# Plating dose from a stagnant solution with a finite surface rate

## Premises and notation

I want the number $N(t)$ of metal atoms per unit area that a wafer collects during a time $t$ in a contaminated solution at rest. An ion has to diffuse to the surface and then be taken up there, and I keep both steps at a finite rate. My premises are these.

1. The wafer is a flat, laterally uniform plane fixed at $x=0$. The liquid fills the half-space $x>0$.
2. The liquid does not move. The dissolved metal is a single species of number concentration $c(x,t)$, transported by Fick's law with a constant diffusion coefficient $D$. There is no drift in an electric field and no reaction in the volume.
3. At $t=0$ the concentration is uniform and equal to $C$, and the wafer carries none of the metal.
4. Uptake is irreversible and of first order: the number of atoms deposited per unit area and time is $j=k\,c(0,t)$. The deposition velocity $k>0$ has the dimension of length over time and does not depend on time or coverage.
5. The concentration is continuous. During any finite time, the deficit $C-c$ and the gradient of $c$ decay at least exponentially at large $x$.

Subscripts $x$ and $t$ denote partial derivatives. The flux in the $+x$ direction is $-Dc_x$, so the flux into the wafer is $+Dc_x(0,t)$. By premise 4 this flux equals $k\,c(0,t)$. The problem to be solved is therefore

$$c_t=Dc_{xx}\quad(x>0),\qquad Dc_x(0,t)=k\,c(0,t),\qquad c(x,0)=C, \tag{1}$$

and the dose is the time integral of the uptake,

$$N(t)=\int_0^t k\,c(0,t')\,dt'. \tag{2}$$

I use the error functions in the convention

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-u^2}du,\qquad \operatorname{erfc}z=1-\operatorname{erf}z,$$

and I introduce the abbreviations

$$h=\frac kD,\qquad \ell=\sqrt{Dt},\qquad z=\frac{x}{2\ell},\qquad q=h\ell=k\sqrt{\frac tD}. \tag{3}$$

Here $\ell$ is the diffusion length and $1/h=D/k$ is the length set by the boundary condition. Their ratio $q$ is dimensionless. From the definitions, $hx=2qz$ and $t=Dq^2/k^2$.

## Step 1: there is at most one solution

I intend to construct a solution and then verify it, so I first need to know that no second one exists. Let $\delta$ be the difference of two solutions of (1) that satisfy premise 5. It obeys the diffusion equation and the same boundary condition, and it vanishes at $t=0$. One integration by parts gives

$$\frac{d}{dt}\int_0^\infty\delta^2dx=2D\int_0^\infty\delta\,\delta_{xx}\,dx=-2D\,\delta(0,t)\,\delta_x(0,t)-2D\int_0^\infty\delta_x^2\,dx.$$

The term at infinity is absent by premise 5. The boundary condition turns the first term on the right into $-2k\,\delta(0,t)^2$, so the right side is not positive. The integral of $\delta^2$ starts at zero, cannot grow and cannot be negative. It stays zero, and the two solutions coincide.

## Step 2: trading the surface condition for a perfect sink

The boundary condition says that a particular combination of $c$ and its gradient vanishes at the wafer. I take that combination as a new unknown in the whole liquid:

$$v(x,t)=c-\frac1h\,c_x. \tag{4}$$

The diffusion equation has constant coefficients, so $c_x$ obeys it whenever $c$ does, and then so does $v$. At the wafer $v(0,t)=0$. The initial concentration has no gradient, so I require $v(x,0)=C$ for $x>0$. These are the conditions for diffusion to a perfect sink, and they are met by

$$v=C\operatorname{erf}z. \tag{5}$$

To check this I use $z_t=-z/(2t)$ and $z_x=1/(2\ell)$, which give

$$v_t=-\frac{Cz}{\sqrt\pi\,t}\,e^{-z^2},\qquad v_x=\frac{C}{\sqrt\pi\,\ell}\,e^{-z^2},\qquad Dv_{xx}=-\frac{Cz}{\sqrt\pi\,t}\,e^{-z^2}.$$

The first and third expressions agree. Moreover $\operatorname{erf}0=0$, and at fixed $x>0$ the variable $z$ grows without bound as $t\to0$, so that $v\to C$.

## Step 3: recovering the concentration

At fixed $t$, equation (4) is a linear first-order differential equation for $c$. Multiplying it by $-he^{-hx}$ puts it in the form

$$\frac{\partial}{\partial x}\left(e^{-hx}c\right)=-h\,e^{-hx}v.$$

I integrate from $x$ to infinity. Since $c$ is bounded, $e^{-hx}c$ vanishes at the upper limit. With the integration variable written as $x+s$, the result is

$$c(x,t)=h\int_0^\infty e^{-hs}\,v(x+s,t)\,ds. \tag{6}$$

The weight $he^{-hs}$ is positive and integrates to one. The concentration at $x$ is thus a weighted average of the perfect-sink profile over points farther from the wafer.

This form lets me verify every condition in (1). Each shifted function $v(x+s,t)$ solves the diffusion equation, and for $t>0$ its derivatives are bounded, so I may differentiate under the integral and the average solves the equation too. By construction $c$ satisfies (4), and $v(0,t)=0$ is then the boundary condition. Finally, $v$ increases with $x$ and stays below $C$, so its average obeys

$$C\operatorname{erf}z<c(x,t)<C. \tag{7}$$

As $t\to0$ at fixed $x>0$ the lower bound tends to $C$, which gives the initial condition.

To evaluate (6) I integrate by parts, using the expression for $v_x$ from step 2:

$$c=C\operatorname{erf}z+\frac{C}{\sqrt\pi\,\ell}\int_0^\infty e^{-hs}\exp\left[-\frac{(x+s)^2}{4\ell^2}\right]ds.$$

I substitute $s=2\ell u$. Then $ds=2\ell\,du$, $hs=2qu$, and the Gaussian has the exponent $-(z+u)^2$. Taking out the factor $e^{-z^2}$ leaves

$$c=C\operatorname{erf}z+C\,e^{-z^2}\,\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2(z+q)u}\,du.$$

The remaining integral recurs below, so I give it a name. Completing the square, $u^2+2au=(u+a)^2-a^2$, I find

$$w(a)\equiv\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2au}\,du=e^{a^2}\operatorname{erfc}a. \tag{8}$$

Since $(z+q)^2-z^2=2qz+q^2$, the concentration field is

$$c(x,t)=C\left[\operatorname{erf}z+e^{2qz+q^2}\operatorname{erfc}(z+q)\right]. \tag{9}$$

The integral in (8) shows that $w(0)=1$, that $w$ is positive, and that its derivative is negative. From (4), the gradient is

$$c_x=h(c-v)=hC\,e^{-z^2}\,w(z+q), \tag{10}$$

which is positive and smaller than $hCe^{-z^2}$. By (7) the deficit is smaller than $C\operatorname{erfc}z$. Both decay as premise 5 requires. Also, $c$ lies between its surface value $Cw(q)$ and $C$, and $w(q)\to1$ as $t\to0$, so $c$ is continuous at the corner $x=0$, $t=0$. By step 1, equation (9) is the solution.

## Step 4: integrating the uptake

Setting $z=0$ in (9) gives the surface concentration and the uptake rate,

$$c(0,t)=C\,w(q),\qquad j(t)=kC\,w(q). \tag{11}$$

The rate starts at $kC$ and falls steadily as the liquid next to the wafer is depleted.

In the dose integral (2) I change the variable from $t'$ to $q'=k\sqrt{t'/D}$, for which $dt'=(2D/k^2)\,q'\,dq'$. This gives

$$N=\frac{CD}{k}\,F(q),\qquad F(q)=\int_0^q2q'\,w(q')\,dq'. \tag{12}$$

The derivative of $\operatorname{erfc}q$ is $-(2/\sqrt\pi)e^{-q^2}$, so the product rule applied to (8) yields

$$\frac{dw}{dq}=2q\,w-\frac{2}{\sqrt\pi}.$$

The integrand in (12) is therefore $dw/dq'+2/\sqrt\pi$, which I can integrate at once. With $w(0)=1$,

$$F(q)=w(q)-1+\frac{2q}{\sqrt\pi}.$$

Under premises 1 to 5, and for every $t\ge0$, the plating dose is

$$\boxed{\,N(t)=\frac{CD}{k}\left[e^{q^2}\operatorname{erfc}q-1+\frac{2q}{\sqrt\pi}\right],\qquad q=k\sqrt{\frac tD}\,} \tag{13}$$

The prefactor is a concentration times a length, hence a number per area. The dose is proportional to $C$, because $q$ does not contain $C$.

## Step 5: the same dose from the depleted liquid

Whatever sits on the wafer must be missing from the liquid, and this gives me a second route to (13) that needs no time integral. By (4), the deficit is $C-c=C\operatorname{erfc}z-c_x/h$. For the first term I need

$$\int_Z^\infty\operatorname{erfc}z\,dz=\frac{e^{-Z^2}}{\sqrt\pi}-Z\operatorname{erfc}Z, \tag{14}$$

which holds because both sides vanish at infinity and have the derivative $-\operatorname{erfc}Z$. At $Z=0$ its value is $1/\sqrt\pi$. The second term of the deficit integrates to the concentration difference between the far liquid and the surface, divided by $h$. With $dx=2\ell\,dz$,

$$\int_0^\infty(C-c)\,dx=\frac{2C\ell}{\sqrt\pi}-\frac{CD}{k}\,\bigl[1-w(q)\bigr]. \tag{15}$$

Since $\ell=qD/k$, the right side is the dose (13). The two routes agree.

## Step 6: the two limits, with error bounds

I define two comparison doses,

$$N_k=kCt=\frac{CD}{k}\,q^2,\qquad N_D=2C\sqrt{\frac{Dt}{\pi}}=\frac{CD}{k}\,\frac{2q}{\sqrt\pi}. \tag{16}$$

The first is the dose that results if the surface concentration is held at $C$. The second is the dose of a perfect sink: it is the time integral of $Dv_x(0,t)=C\sqrt{D/(\pi t)}$.

**Short times.** For $y>0$, Taylor's theorem gives $1-y<e^{-y}<1-y+y^2/2$. I put $y=2qu$ into (8). The moments of $(2/\sqrt\pi)e^{-u^2}$ over $u>0$, of order zero, one and two, are $1$, $1/\sqrt\pi$ and $1/2$. Hence

$$1-\frac{2q}{\sqrt\pi}<w(q)<1-\frac{2q}{\sqrt\pi}+q^2.$$

I multiply by $2q$, integrate as in (12) and divide by $q^2$:

$$1-\frac{4q}{3\sqrt\pi}<\frac{N}{N_k}<1-\frac{4q}{3\sqrt\pi}+\frac{q^2}{2}. \tag{17}$$

As $q\to0$ both bounds tend to one, so $N$ approaches $kCt$. In this limit the surface step controls the dose and $D$ drops out.

**Long times.** Now I bound the other factor in (8), using $1-u^2<e^{-u^2}<1$. The integrals of $e^{-2qu}$ and $u^2e^{-2qu}$ over $u>0$ are $1/(2q)$ and $1/(4q^3)$, so

$$\frac{1}{\sqrt\pi\,q}-\frac{1}{2\sqrt\pi\,q^3}<w(q)<\frac{1}{\sqrt\pi\,q}.$$

For large $q$ the surface concentration therefore tends to zero, and the rate (11) approaches $kC/(\sqrt\pi\,q)=C\sqrt{D/(\pi t)}$, the rate of the perfect sink. Equation (15) reads $N=N_D-CD/k+(CD/k)\,w$. Dividing by $N_D$ and using $0<w<1/(\sqrt\pi\,q)$, I obtain

$$1-\frac{\sqrt\pi}{2q}<\frac{N}{N_D}<1-\frac{\sqrt\pi}{2q}+\frac{1}{2q^2}. \tag{18}$$

As $q\to\infty$ the ratio tends to one. Diffusion then controls the dose, and $k$ drops out of the leading term $2C\sqrt{Dt/\pi}$. The difference $N_D-N$ tends to the constant $CD/k$.

The lower bounds give sufficient conditions for using either limit. For a chosen fractional tolerance $\varepsilon$, I solve $4q/(3\sqrt\pi)\le\varepsilon$ and $\sqrt\pi/(2q)\le\varepsilon$ for the time:

$$1-\frac{N}{N_k}<\varepsilon\ \text{ if }\ t\le\frac{9\pi\varepsilon^2}{16}\,\frac{D}{k^2},\qquad 1-\frac{N}{N_D}<\varepsilon\ \text{ if }\ t\ge\frac{\pi}{4\varepsilon^2}\,\frac{D}{k^2}. \tag{19}$$

## Step 7: the crossover and the effect of lowering k

To describe the range between the limits I write both ratios as integrals. Substituting $q'=qy$ in (12) gives

$$g(q)\equiv\frac{N}{N_k}=2\int_0^1y\,w(qy)\,dy.$$

Because $w$ has a negative derivative, so has $g$, and $g$ falls from its initial value of one. Inserting (8) into (15) gives

$$p(q)\equiv\frac{N}{N_D}=1-\int_0^\infty e^{-u^2}\,\frac{1-e^{-2qu}}{q}\,du.$$

The fraction under this integral equals $\int_0^{2u}e^{-qy}\,dy$, which is positive and has a negative derivative with respect to $q$. So $p$ has a positive derivative and stays below one. It rises from zero, since $p=\sqrt\pi\,q\,g/2$, to the limit one found in (18). For $t>0$ the dose thus lies below both comparison doses.

The comparison doses are equal when $q^2=2q/\sqrt\pi$. I take this as the definition of the crossover:

$$q_\times=\frac{2}{\sqrt\pi},\qquad t_\times=\frac{4D}{\pi k^2}. \tag{20}$$

Before the crossover the smaller comparison dose is $N_k$, and the ratio of $N$ to it is the falling function $g$. Afterwards the smaller one is $N_D$, and the ratio is the rising function $p$. The ratio of $N$ to the smaller comparison dose therefore has its minimum at the crossover, where it equals $(\pi/4)F(2/\sqrt\pi)$, or 0.525.

Next I ask how the dose responds to $k$ at fixed $C$, $D$ and $t$. Since $q$ is proportional to $k$ and $dF/dq=2qw$, logarithmic differentiation of (12) gives

$$S\equiv\frac{\partial\ln N}{\partial\ln k}=\frac{2q^2\,w(q)}{F(q)}-1. \tag{21}$$

Writing $N=kCt\,g(q)$ shows that $S=1+(q/g)\,dg/dq$, which is less than one. Writing $N=N_D\,p(q)$, where $N_D$ contains no $k$, shows that $S=(q/p)\,dp/dq$, which is positive. I integrate $0<S<1$ over $\ln k$ and find that, for any factor $r>1$,

$$1<\frac{N(k)}{N(k/r)}<r. \tag{22}$$

Lowering the deposition velocity lowers the dose, but by less than the same factor. By (17) the ratio in (22) tends to $r$ at short times, and by (18) it tends to one at long times. By (20) the crossover is postponed by the factor $r^2$.

Because $p$ rises steadily from zero to one, any target dose $N_*$ between zero and $N_D$ belongs to one deposition velocity $k_*$. It follows from

$$\frac{\sqrt\pi\,F(q_*)}{2q_*}=\frac{N_*}{N_D},\qquad k_*=q_*\sqrt{\frac Dt}. \tag{23}$$

## Step 8: how deep the liquid has to be

To apply (13) to a layer of finite depth $L$, I replace the half-space of premise 1 by a layer with an impermeable upper boundary and keep everything else. Let $c_L$ and $N_L$ be its concentration and dose, and now let $\delta=c-c_L$ on $0\le x\le L$. This difference obeys the diffusion equation and starts at zero. Its boundary conditions are $D\delta_x=k\delta$ at the wafer and $\delta_x=c_x$ at $x=L$, the latter being positive by (10).

By the maximum principle for the diffusion equation, a negative minimum of $\delta$ would have to be attained on one of the two boundaries. At the wafer a negative $\delta$ implies $\delta_x<0$, so there are smaller values just inside the liquid. At $x=L$ the positive gradient likewise implies smaller values just inside. Neither boundary can hold such a minimum, so $\delta\ge0$. It follows from (2) that $N\ge N_L$.

The dose equals the total deficit in each geometry, the deficit being integrated to infinity for $N$ and to $L$ for $N_L$. Subtracting the two balances gives

$$N-N_L=\int_L^\infty(C-c)\,dx-\int_0^L\delta\,dx.$$

I drop the last integral, which can only raise the right side because $\delta\ge0$. I bound the remaining deficit by (7) and use (14) with $Z=L/(2\ell)$, omitting its negative term. The result is

$$0\le N-N_L<N_D\exp\left(-\frac{L^2}{4Dt}\right). \tag{24}$$

This inequality is my quantitative meaning of a deep solution: (13) serves for the layer to within the right side of (24).

## Numerical illustration: copper on silicon in chloride-containing HF

I model a silicon wafer under stagnant HF solution that holds Cu²⁺ at a concentration $C$ of 10¹³ cm⁻³. The liquid is 5 mm deep, and I consider immersions of 10 s, 60 s and 600 s. All dissolved copper counts as one species, with an assumed diffusion coefficient of 7 × 10⁻⁶ cm²/s.

For a reference solution without chloride I assume a deposition velocity $k_{\rm ref}$ of 10⁻³ cm/s. I represent the chloride-containing solution by an assumed lower velocity $k$ of 10⁻⁴ cm/s, with $C$ and $D$ unchanged, so that $r=k_{\rm ref}/k$ is 10. The lowering is an input of the model, and all the figures below are the model's.

By (20), the crossover time is 8.91 s in the reference solution, shorter than the shortest immersion. With the lowered velocity it is 891 s, longer than the longest. In the half-space of premise 1, for the lowered velocity and a tolerance $\varepsilon$ of 0.1, the conditions (19) guarantee the linear law up to 12.4 s and the square-root law from 5.50 × 10⁴ s onward. These two times refer to the half-space dose (13), not to the dose $N_L$ of the finite layer. The two longer immersions fall between them.

I evaluate (11), (13) and (16) for the lowered velocity, and (13) once more for the reference dose $N_{\rm ref}$.

| Quantity | 10 s | 60 s | 600 s |
|---|---|---|---|
| $q$ | 0.120 | 0.293 | 0.926 |
| $c(0,t)/C$ | 0.878 | 0.740 | 0.449 |
| $N_k$ (cm⁻²) | 1.00 × 10¹⁰ | 6.00 × 10¹⁰ | 6.00 × 10¹¹ |
| $N_D$ (cm⁻²) | 9.44 × 10¹⁰ | 2.31 × 10¹¹ | 7.31 × 10¹¹ |
| $N$ (cm⁻²) | 9.17 × 10⁹ | 4.90 × 10¹⁰ | 3.45 × 10¹¹ |
| $N_{\rm ref}$ (cm⁻²) | 5.10 × 10¹⁰ | 1.74 × 10¹¹ | 6.66 × 10¹¹ |
| $N_{\rm ref}/N$ | 5.56 | 3.55 | 1.93 |

The last row lies between one and $r$, as (22) requires, and it falls from each immersion to the next.

How long does the advantage of the lower deposition velocity last? I plot the half-space dose (13) against time for $k_{\rm ref}$ of 10⁻³ cm/s and $k$ of 10⁻⁴ cm/s, together with the comparison doses (16), holding $C$ at 10¹³ cm⁻³ and $D$ at 7 × 10⁻⁶ cm²/s. The two doses start on their linear laws, nearly a factor of 10 apart, but each bends over around its own crossover time toward the same perfect-sink line $N_D$, so their ratio shrinks steadily.

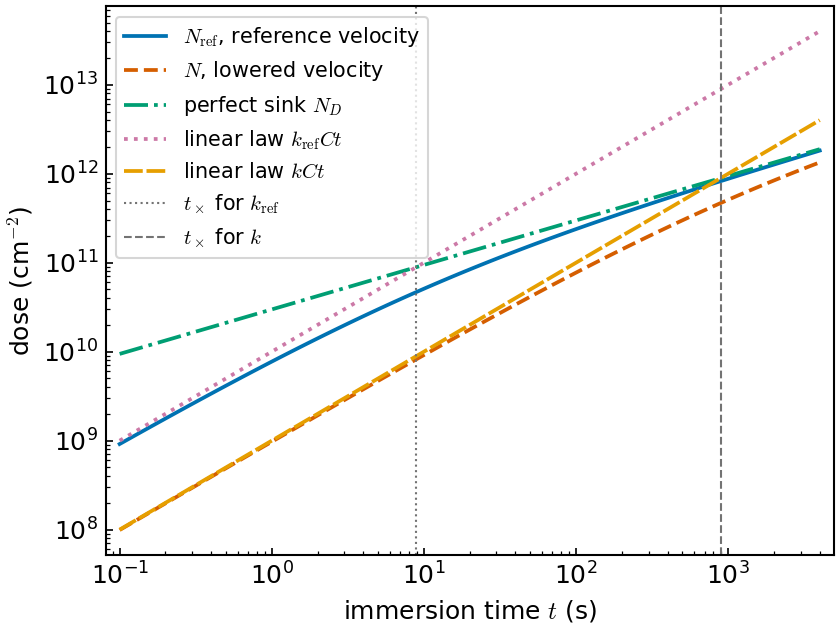

For the longest immersion the diffusion length is 0.648 mm. By (24), the finite depth changes the dose by a fraction smaller than 7.3 × 10⁻⁷, so I keep the half-space result. The linear law would overestimate this dose by a factor of 1.74, and the square-root law by a factor of 2.12.

At that time the reference solution has reached a $q$ of 9.26 and delivers the fraction 0.910 of the perfect-sink dose. Its sensitivity $S$ from (21) is 0.093, against 0.56 at the lowered velocity. To cut the reference dose by the full factor $r$, I solve (23) with $N_*=N_{\rm ref}/r$. The root $q_*$ is 0.111, which calls for a velocity of 1.20 × 10⁻⁵ cm/s, lower than $k_{\rm ref}$ by a factor of 83. The assumed lowering by a factor of 10 cuts the dose by a factor of 1.93 and leaves 3.45 × 10¹¹ copper atoms per cm² on the wafer after 600 s.